A model diatomic in a Morse state predissociates through a repulsive curve that crosses the inner limb at energy $E_c$. For weak, constant coupling, the width of level $v$, at energy $E_v$, is a smooth prefactor times $\mathrm{Ai}^2(-\zeta)$. Above the crossing, $\tfrac23\zeta^{3/2}=\Phi$, where $\Phi$ is the phase-space area between the two classical trajectories, from zero momentum to the momentum at the crossing. The method has one setting: $\Phi$ is computed either from the actual curves or from their tangents at the crossing.

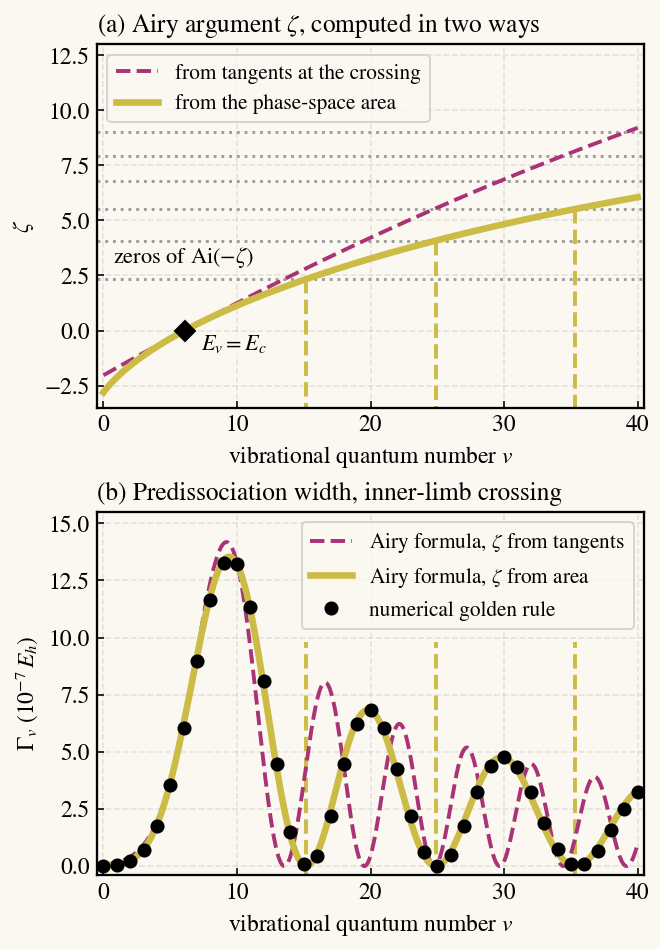

**Exercise.** A programmer chooses tangents, tests the code against the numerical golden rule at $v=25$ alone, and accepts it.

1. Use panel (a) to decide whether this test supports the choice.
2. Choose a level between the crossing and $v=25$ where a single test would clearly separate the two settings. Justify it from panel (a), then check it in panel (b).

**Solution.**

1. At $v=25$, panel (a) gives $\zeta\approx5.6$ from tangents and $4.1$ from the area. The phases are

$$\Phi_{\rm tan}\approx\tfrac23(5.6)^{3/2}=8.83,\qquad \Phi_{\rm area}\approx\tfrac23(4.1)^{3/2}=5.53 .$$

They differ by $3.30$ rad, close to $\pi$. Well above the crossing, $\mathrm{Ai}^2(-\zeta)\propto\cos^2(\Phi-\pi/4)/\sqrt\zeta$, so a phase error of $\pi$ is almost invisible. The test doesn't support tangents: both widths are nearly zero, but at different zeros of the Airy function. Count the minima of each curve in panel (b) from the first peak up to $v=25$: the dashed curve has gained one.

2. Look for a level where one setting predicts almost no width and the other a width near a maximum. Several levels will do; $v=20$ is one. There, $\zeta\approx4.2$ from tangents lies near a dotted line, a zero, while $3.3$ from the area lies about midway between two, near a maximum. The phases confirm it, since a zero and the next maximum are about $\pi/2$ apart:

$$\Delta\Phi\approx5.74-4.00=1.74\ \text{rad}.$$

In panel (b), the black point at $v=20$ sits on the solid curve's maximum, while the dashed curve is close to zero. This one test rejects the tangents.

The tangents fail here because the real curves bend and enclose less area. Close to the diamond, the two settings merge and the cheaper one suffices.